Neutral radius of a lined through-silicon via

1. Premises and conventions

A through-silicon via is a metal cylinder that crosses a silicon die and is separated from the silicon by a liner. Heat flowing in the plane of the die can use the metal, but has to cross the liner twice to do so. We find the radius at which the two effects cancel, and the sign of the change in lateral conductivity on either side of it.

P1. The state is steady and there are no heat sources. In each material Fourier's law q = −k∇T holds, with a constant, isotropic, positive conductivity: k_m in the metal, k_Si in the silicon. Energy conservation, ∇·q = 0, then gives ∇²T = 0 in each material.

P2. A via is a circular cylinder of radius a with its axis along z. Nothing depends on z. "Lateral" means in the xy plane. Heat currents are counted per unit length along z.

P3. The liner is thin: it is a surface at r = a that carries no heat along itself. Across it the temperature drops by R_L times the normal heat flux. The area resistance R_L > 0, in m² K/W, is uniform and independent of a.

Conventions. The polar coordinates r, θ are centred on the via axis, with θ measured from the x axis. The radial flux q_r is positive outward. T is measured from a reference temperature. The applied gradient is −G along x, with G > 0, so heat flows toward +x. The metal side of the liner is written a−, the silicon side a+. Square brackets denote the jump of a quantity, inside minus outside:

[u] = u(a−) − u(a+).

By P3 the liner neither stores heat nor diverts it sideways, so the normal flux is the same on both sides:

q_r = −k_m ∂T/∂r at a− = −k_Si ∂T/∂r at a+.   (1)

The definition of R_L reads

[T] = R_L q_r.   (2)

The sign in (2) makes the metal the warmer side where heat leaves the via.

2. One via: form of the field

P4. A single via lies in unbounded silicon, and T + Gx → 0 as r → ∞.

In polar coordinates Laplace's equation is

(1/r) ∂/∂r (r ∂T/∂r) + (1/r²) ∂²T/∂θ² = 0.   (3)

Separation of variables, with T single-valued in θ, gives the solutions 1, ln r, and rⁿ or r⁻ⁿ multiplied by cos nθ or sin nθ, for n = 1, 2, 3, …

In the metal T is finite on the axis, which removes ln r and every r⁻ⁿ. In the silicon P4 removes the constant, ln r, and every growing term except the applied field −Gr cos θ.

Conditions (1) and (2) are linear, and their coefficients do not depend on θ. The functions cos nθ and sin nθ are orthogonal on the circle. Hence each angular harmonic has to satisfy (1) and (2) by itself.

Take a harmonic with n ≥ 1 that the applied field does not contain. Write its radial part as c(r/a)ⁿ in the metal and d(a/r)ⁿ in the silicon. Conditions (1) and (2) become

−k_m n c/a = k_Si n d/a,

c − d = −R_L k_m n c/a.

The first gives d = −(k_m/k_Si)c. Insert this in the second:

c (1 + k_m/k_Si + n k_m R_L/a) = 0.   (4)

The bracket is positive, so c = 0 and d = 0. For n = 0 the metal could hold a constant temperature. A constant carries no flux, so by (2) it has no jump, and it equals the constant in the silicon, which is zero.

What remains is the cos θ harmonic. With two dimensionless constants A and β,

T = −A G r cos θ   for r < a,   (5)

T = −G (r − βa²/r) cos θ   for r > a.   (6)

The gradient in the metal is uniform, A times the applied one. The disturbance in the silicon is a line dipole of strength β.

3. One via: the constants

Start inside. From (5), the radial flux at the liner is

q_r = k_m A G cos θ,   (7)

and the temperature on the metal side is

T(a−) = −A G a cos θ = −(a/k_m) q_r.

Cross the liner with (2):

T(a+) = T(a−) − R_L q_r = −(a/k_m + R_L) q_r.

Write this as

T(a+) = −(a/k_v) q_r,   (8)

which defines the apparent conductivity k_v of the lined via:

1/k_v = 1/k_m + R_L/a.   (9)

An unlined cylinder of conductivity k_v, for which the same steps hold with R_L = 0, gives the same relation (8). In a uniform applied gradient the silicon therefore responds to the lined via as it would to that cylinder. In (9) metal and liner add as resistivities in series, and the liner's share grows as 1/a.

Now the outside. From (6), at r = a,

T(a+) = −G a (1 − β) cos θ,

q_r = k_Si G (1 + β) cos θ.

Insert both in (8) and cancel −Ga cos θ:

1 − β = (k_Si/k_v)(1 + β).

Solve for β:

β = (k_v − k_Si)/(k_v + k_Si).   (10)

Equate the two expressions for q_r, as (1) demands:

k_m A = k_Si (1 + β) = 2 k_Si k_v/(k_v + k_Si).   (11)

Equations (5), (6) and (9) to (11) solve the problem of one via. Since k_v is positive, −1 < β < 1.

The meaning of β follows from (11). The heat current through the metal, taken across the diameter x = 0, is 2a k_m A G = 2a k_Si G (1 + β). Without the via the same strip carries 2a k_Si G. So a via with β > 0 draws heat into itself, and a via with β < 0 turns heat aside.

4. The neutral radius

Call a via neutral if the temperature in the silicon is the same as without the via, T = −Gx for all r > a. By (6) this means β = 0. By (10) it means k_v = k_Si. By (9) the condition is

R_L/a = 1/k_Si − 1/k_m.

The left side is positive. The right side is positive if k_m > k_Si, and then there is one solution, the neutral radius

a₀ = R_L/(1/k_Si − 1/k_m) = R_L k_Si k_m/(k_m − k_Si).   (12)

If k_m ≤ k_Si there is no neutral radius: (9) gives k_v < k_m ≤ k_Si, so β < 0 for every a. In what follows k_m > k_Si unless stated otherwise.

By (12), 1/k_Si − 1/k_m = R_L/a₀. Subtract 1/k_Si from (9):

1/k_v − 1/k_Si = R_L (1/a − 1/a₀).   (13)

Hence k_v < k_Si for a < a₀, and k_v > k_Si for a > a₀.

To express β through a₀, divide the numerator and denominator of (10) by k_v k_Si:

β = (1/k_Si − 1/k_m − R_L/a)/(1/k_Si + 1/k_m + R_L/a).

Substitute R_L = a₀(1/k_Si − 1/k_m), divide above and below by 1/k_Si + 1/k_m, and multiply above and below by a:

β = β∞ (a − a₀)/(a + β∞ a₀),   β∞ = (k_m − k_Si)/(k_m + k_Si).   (14)

For a → ∞, β tends to β∞, the value for an unlined metal cylinder. For a → 0, β tends to −1, at which q_r vanishes at the liner: the via acts as an insulating hole. Between these limits β changes sign once, at a₀.

Let ℓ = k_Si R_L be the thickness of a silicon slab with the same area resistance as the liner. Then (12) reads

a₀ = ℓ/(1 − k_Si/k_m).   (15)

So a₀ is proportional to R_L and larger than ℓ. It tends to ℓ as k_m → ∞ and diverges as k_m falls to k_Si. No choice of metal makes a via with a ≤ ℓ neutral.

5. Temperature balance at the neutral radius

At a = a₀, (11) gives k_m A = k_Si. The flux is then one and the same vector in metal and silicon, of magnitude q₀ = k_Si G and directed along x. All flow lines are straight.

Follow the line y = a sin θ, with |θ| < π/2. It runs through the metal for a length 2a cos θ. At both crossings of the liner the normal flux has magnitude q₀ cos θ, so each crossing costs a temperature drop R_L q₀ cos θ. The total drop has to equal the drop over the same length of undisturbed silicon:

2 R_L q₀ cos θ + (2a cos θ) q₀/k_m = (2a cos θ) q₀/k_Si.

Every term contains 2q₀ cos θ. Cancel it:

R_L + a/k_m = a/k_Si.   (16)

This is (12) again. The chord length and the normal flux carry the same factor cos θ, which is why one radius balances all flow lines at once. Dividing (16) by its right side shows that the metal takes the fraction k_Si/k_m of the drop and the two liner crossings share the rest.

6. Many vias: definition of the lateral conductivity

Near other vias the field that falls on a via need not be uniform. For a harmonic of order n, the steps that led to (9) give 1/k_m + nR_L/a in place of 1/k_v. A single conductivity k_v therefore does not describe the via in such a field, and an array needs its own argument.

P5. A rectangular block 0 ≤ x ≤ L, 0 ≤ y ≤ W contains N ≥ 1 vias of equal radius a, at arbitrary positions. They touch neither each other nor the edges. The end x = 0 is held at T = 0 and the end x = L at T = −GL. The sides y = 0 and y = W are insulated.

P5 replaces P4; P1 to P3 stand. The area fraction of the vias is

f = Nπa²/(LW),   0 < f < 1.

Let T be the steady temperature in the block, q its flux, and Q the heat current through the block. Define the lateral conductivity by

k_lat = Q/(WG).   (17)

A block without vias has T = −Gx and k_lat = k_Si.

One identity serves for all that follows. Call a vector field p admissible if it has no divergence in either material, its normal component is continuous across every liner, and its normal component vanishes on the insulated sides. By the divergence theorem it carries the same current J(p) through both ends. The true flux q is admissible, with J(q) = Q. A uniform field along x is admissible too.

Let u be a function that is smooth in each material, may jump at the liners, and takes constant values u₀ at x = 0 and u_L at x = L. Since ∇·p = 0, we have p·∇u = ∇·(up) in each material. Apply the divergence theorem, with dS the area element and ds the arc element. One metal disc gives

∫ p·∇u dS = ∮ u(a−) p_r ds.

For the silicon the outward normal at a liner points toward the via axis, and the insulated sides contribute nothing:

∫ p·∇u dS = (u_L − u₀) J(p) − Σ ∮ u(a+) p_r ds,

where Σ runs over the vias. Add the silicon and all the discs, and rearrange:

−∫ p·∇u dS + Σ ∮ p_r [u] ds = (u₀ − u_L) J(p).   (18)

Here and below, an area integral without a label covers both materials.

7. Upper bound on the lateral conductivity

For such a function u define

E(u) = ∫ k |∇u|² dS + Σ ∮ ([u]²/R_L) ds,   (19)

with k the local conductivity. E is not negative. Put u = T and p = q in (18), and use q = −k∇T and (2). The left side becomes E(T), so

E(T) = GLQ = k_lat G² LW.   (20)

E(T) = 0 would require a constant T, which the end temperatures forbid. Hence Q and k_lat are positive.

Now let u be any trial function with the same end values as T. Write u = T + w, so that w vanishes at both ends. Expand (19):

E(u) = E(T) + E(w) + 2 (∫ k ∇T·∇w dS + Σ ∮ ([T][w]/R_L) ds).

By Fourier's law and (2), the last bracket is the left side of (18) with p = q and with w in place of u. It vanishes because w does so at the ends. Therefore

E(u) ≥ E(T).   (21)

Choose the undisturbed field in the silicon and a uniform gradient of adjustable size in each via. With x_j the x coordinate of the centre of via j, and σ a free number,

u = −Gx   in the silicon,

u = −Gx_j − σG(x − x_j)   in via j.

On the liner x − x_j = a cos θ, so [u] = (1 − σ)Ga cos θ. The silicon contributes k_Si G² (1 − f)LW to E(u). One metal disc contributes πa² k_m σ²G². With ds = a dθ, and with cos²θ integrating to π over the circle, one liner contributes πa³(1 − σ)²G²/R_L. One via with its liner thus gives πa²G² times

k_m σ² + (a/R_L)(1 − σ)² = k_v + (k_m + a/R_L)(σ − k_v/k_m)².   (22)

The right side follows by completing the square and using (9) in the form k_v = k_m (a/R_L)/(k_m + a/R_L). Its least value is k_v, at σ = k_v/k_m. With this choice, and Nπa² = fLW,

E(u) = G² LW ((1 − f) k_Si + f k_v).

Insert this and (20) in (21):

k_lat ≤ k₊,   k₊ = (1 − f) k_Si + f k_v.   (23)

8. Lower bound, and the sign of the change

For an admissible field p define

F(p) = ∫ (|p|²/k) dS + Σ ∮ R_L p_r² ds.   (24)

F is not negative. For the true flux, Fourier's law and (2) turn F(q) into E(T). By (20), and with G = Q/(W k_lat) from (17),

F(q) = GLQ = Q² L/(W k_lat).   (25)

Let p be any admissible field that carries the current Q. Write p = q + v, so that v is admissible and J(v) = 0. Expand (24):

F(p) = F(q) + F(v) + 2 (∫ (q·v/k) dS + Σ ∮ R_L q_r v_r ds).

Since q/k = −∇T and R_L q_r = [T], the last bracket is the left side of (18) with u = T and with v in place of p. It equals GL J(v), which is zero. Therefore

F(p) ≥ F(q).   (26)

Choose the uniform field of magnitude Q/W along x. On a liner p_r = (Q/W) cos θ. The silicon contributes (Q/W)²(1 − f)LW/k_Si to F(p). One via with its liner contributes

(Q/W)² (πa²/k_m + πa R_L) = (Q/W)² πa²/k_v,

by (9). Summing over the vias,

F(p) = (Q² L/W) ((1 − f)/k_Si + f/k_v).

Insert this and (25) in (26):

k_lat ≥ k₋,   1/k₋ = (1 − f)/k_Si + f/k_v.   (27)

The same k_v has appeared in both bounds: k₊ is the arithmetic mean and k₋ the harmonic mean of k_Si and k_v, with weights 1 − f and f. Both means lie strictly between k_Si and k_v when these differ, and both equal k_Si when they agree. Combine this with (13):

a < a₀:   k_v < k_Si, so k_lat ≤ k₊ < k_Si.

a = a₀:   k_v = k_Si, so k₋ = k₊ and k_lat = k_Si.

a > a₀:   k_v > k_Si, so k_lat ≥ k₋ > k_Si.

Neither the positions of the vias nor the size of f entered these three statements. For k_m ≤ k_Si, k_v < k_Si at every radius, and (23) gives k_lat < k_Si.

9. Size of the change for dilute vias

First express k_lat through the field at the vias. In (18) take p = q and u = −x, which has no jumps:

∫ q_x dS = QL = k_lat G LW.

Next take for p the unit vector along x, and u = T:

−∫ (∂T/∂x) dS + Σ ∮ [T] cos θ ds = G LW.

Fourier's law, with k written as k_Si everywhere plus k_m − k_Si in the metal, gives

∫ q_x dS = −k_Si ∫ (∂T/∂x) dS − (k_m − k_Si) ∫_metal (∂T/∂x) dS.

Eliminate the two integrals over the whole block between these three equations:

(k_lat − k_Si) G LW = −(k_m − k_Si) ∫_metal (∂T/∂x) dS − k_Si Σ ∮ [T] cos θ ds.   (28)

P6 (dilute vias). The field at each via is taken to be that of the isolated via, up to an added constant. The disturbances from other vias and from the edges of the block are dropped.

Under P6, (5) gives ∂T/∂x = −AG in the metal, and (2) with (7) gives [T] = R_L k_m A G cos θ. Each via then adds to the right side of (28) the amount

AG (πa² (k_m − k_Si) − πa R_L k_m k_Si).   (29)

The first term is the gain from the metal and contains the area of the via. The second is the loss at the liner and contains its perimeter. Their ratio is a/a₀, by (12): the loss outweighs the gain in a narrow via because the perimeter shrinks more slowly than the area.

By (9), expression (29) equals πa²G k_m A (1 − k_Si/k_v). By (11), k_m A = k_Si(1 + β). By (10), 1 − k_Si/k_v = 2β/(1 + β). So each via adds 2πa²G k_Si β. Sum over the N vias and divide by GLW; the dilute value of k_lat is

k_dil = k_Si (1 + 2fβ).   (30)

By (14), k_dil − k_Si has the sign of a − a₀, in agreement with Section 8.

10. The thin liner as the limit of a shell

To relate R_L to a layer of material, replace P3 by

P3′. The metal fills r < b. The liner is a shell b < r < a of thickness t = a − b and conductivity k_L, in which P1 holds. Temperature and normal flux are continuous at both faces.

Take one via under P4. The applied field again drives the cos θ harmonic. Keep (5) for the metal, with a new constant A′, and (6) for the silicon. In the shell write

T = −G (Cr + Db²/r) cos θ.

Continuity of temperature and flux at r = b gives

C + D = A′,   k_L (C − D) = k_m A′,

so that C = A′(1 + k_m/k_L)/2 and D = A′(1 − k_m/k_L)/2. At r = a, with η = b²/a²,

T = −Ga (C + ηD) cos θ,   q_r = k_L G (C − ηD) cos θ.

These values obey a relation of the form (8), with the apparent conductivity k_v′ = k_L (C − ηD)/(C + ηD). Insert C and D, and divide above and below by 1 + η:

k_v′ = k_L (k_m + k_L τ)/(k_L + k_m τ),   τ = (1 − η)/(1 + η) = (a² − b²)/(a² + b²).   (31)

The outer steps of Section 3 are unchanged, so (10) holds with k_v′ in place of k_v. Invert (31):

1/k_v′ = (1/k_m + τ/k_L)/(1 + k_L τ/k_m).

Let t → 0 and k_L → 0 at fixed a and fixed t/k_L. Then τ/t → 1/a, so τ/k_L → (t/k_L)/a, while k_L τ → 0. The limit is (9), with

R_L = t/k_L.   (32)

At finite t the via is neutral when k_v′ = k_Si. By (31) this condition is linear in τ:

k_L k_m + k_L² τ = k_Si k_L + k_Si k_m τ.

Its solution is

τ₀ = k_L (k_m − k_Si)/(k_m k_Si − k_L²).   (33)

For k_L < k_Si < k_m the numerator is positive, and the denominator exceeds it by (k_m + k_L)(k_Si − k_L) > 0. Hence 0 < τ₀ < 1. From the definition of τ, b/a = √((1 − τ)/(1 + τ)). With t = a(1 − b/a), the neutral outer radius of the shell is

a₀′ = t/(1 − √((1 − τ₀)/(1 + τ₀))).   (34)

Comparison of (34) with (12) measures the effect of the thin-liner premise on the neutral radius.

11. Result

Premises: steady Fourier conduction with constant isotropic conductivities and no sources (P1), circular vias with no dependence on z (P2), a thin liner of area resistance R_L (P3), and k_m > k_Si. Then the neutral radius is

a₀ = R_L/(1/k_Si − 1/k_m).

A single via of this radius leaves a uniform lateral gradient in the silicon undisturbed. In a block of equal vias (P5), for any arrangement and area fraction, the lateral conductivity equals k_Si at a = a₀. It exceeds k_Si for wider vias. It is below k_Si for narrower vias, although their metal conducts better than the silicon. Its value lies between k₋ of (27) and k₊ of (23), and for dilute vias (P6) it is given by (30).

12. Numerical illustration

Consider a model of a copper via in heavily doped silicon at 400 K. Its parameters at this temperature are assumed: k_m = 400 W/(m K) for the metal, k_Si = 80 W/(m K) for the doped silicon, and a dielectric liner of thickness t = 50 nm and conductivity k_L = 1 W/(m K), with no further resistance at its faces. All results below are those of the model.

From (32), R_L = 5.00 × 10⁻⁸ m² K/W. The equivalent thickness of silicon is ℓ = 4 µm. The difference of resistivities is 1/k_Si − 1/k_m = 0.0100 m K/W. Equation (12) gives

a₀ = 5 µm,

a diameter of 10 µm. The shell formula (34) gives a neutral outer radius of 5.025 µm, larger by 0.49 %.

Apply a gradient G = 10 K/mm to the neutral via. Along the diameter parallel to the flow, the temperature falls by 0.0400 K at each liner crossing and by 0.0200 K in the metal. The sum, 0.100 K, equals the drop 2a₀G in undisturbed silicon, as (16) requires.

Now fill a block with such vias to an area fraction f = 0.05, and vary the radius at fixed f and R_L. The columns follow from (9), (10), (27), (30) and (23). Conductivities are in W/(m K).

a (µm)     k_v      β        k₋      k_dil     k₊
1.0        19.0    -0.615    69.0    75.1    77.0
2.5        44.4    -0.286    76.9    77.7    78.2
5.0        80.0    0         80.0    80.0    80.0
10.0      133.3    0.250     81.6    82.0    82.7
25.0      222.2    0.471     82.6    83.8    87.1

In the first two rows even the upper bound is below k_Si. In the third row, a = a₀, both bounds equal k_Si. In the last two rows even the lower bound is above k_Si.

The gap between the bounds closes at one radius, a₀ = 5 µm, where k₋, k_dil and k₊, plotted against a at f = 0.05 and R_L = 5.00 × 10⁻⁸ m² K/W, all pass through k_Si. On either side the gap opens, but both bounds stay below k_Si for narrower vias and above it for wider ones. The arrangement of the vias can therefore affect the size of the change in k_lat, but not its sign.

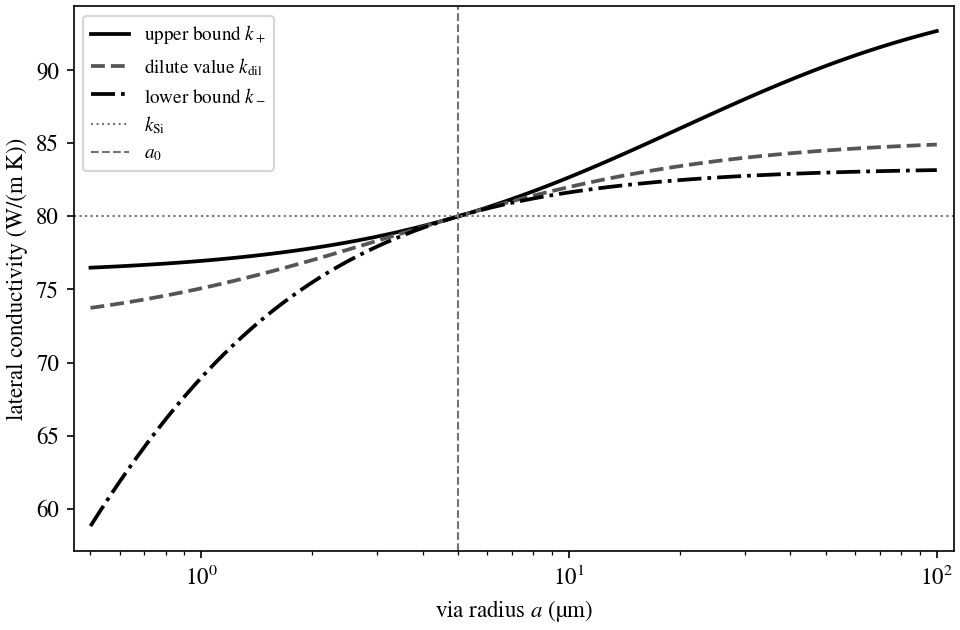

Without a liner, β = β∞ = 0.667, and (30) would give a gain of 6.7 % at every radius. With the liner, vias of radius 1 µm lower the lateral conductivity by 6.2 % in the dilute formula, and by at least 3.8 % in any arrangement, although their metal conducts 5.0 times as well as the silicon.